# Estimating a stiffness ratio from two side lengths

A single-mode response problem, $AX+BY=\omega X$ and $BX+AY=-\omega Y$, has two stiffnesses, $K=A+B$ and $M=A-B$, both positive here. Adding and subtracting the equations gives $K(X+Y)=\omega(X-Y)$ and $M(X-Y)=\omega(X+Y)$. The normalization $X^2-Y^2=1$ is the shaded area, equal in all three drawings. Together they yield

$$\frac{K}{M}=(X+Y)^{-4},\qquad \frac{\omega}{M}=(X+Y)^{-2}.$$

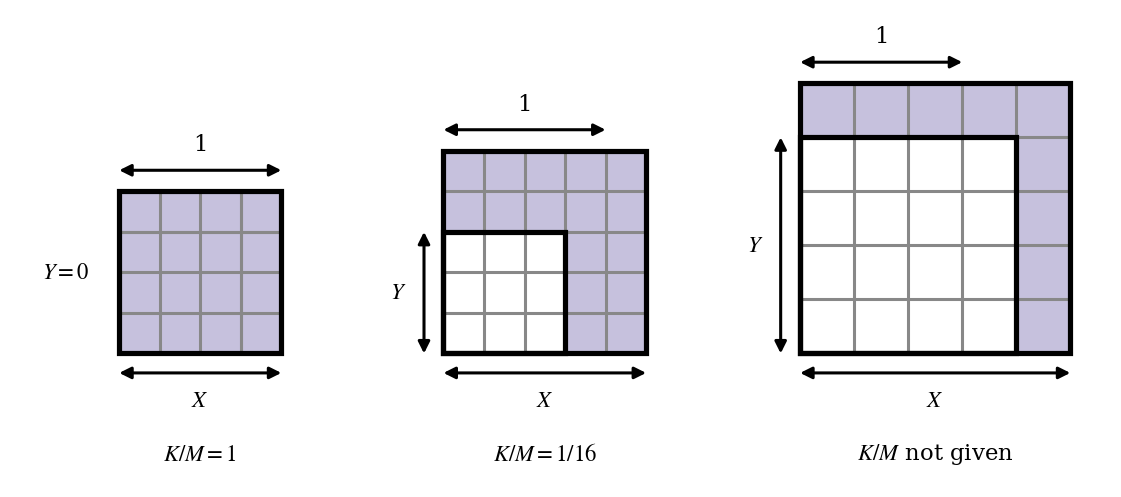

In the right-hand drawing, measure $X$ and $Y$ with the arrow marked 1 as the ruler; the grid helps. Add them and apply the first formula:

$$K/M=0.0123\pm0.0007.$$

The uncertainty assumes that each length is read to $\pm0.02$. The sum is then off by at most 0.04, just over 1%, and the fourth power turns this into about 5%. The frequency needs only the square: $\omega/M=0.111\pm0.003$.

The equivalent formula $K/M=(X-Y)^4$ is a poor choice here. The same 0.04 is 12% of the narrow shaded strip's width, so $K/M$ would be uncertain by roughly half.

Now design a fourth drawing, for $K/M=1/256$. The sum must be 4 and, since the shaded area stays 1, the difference $1/4$. The sides are $X=2.125$ and $Y=1.875$.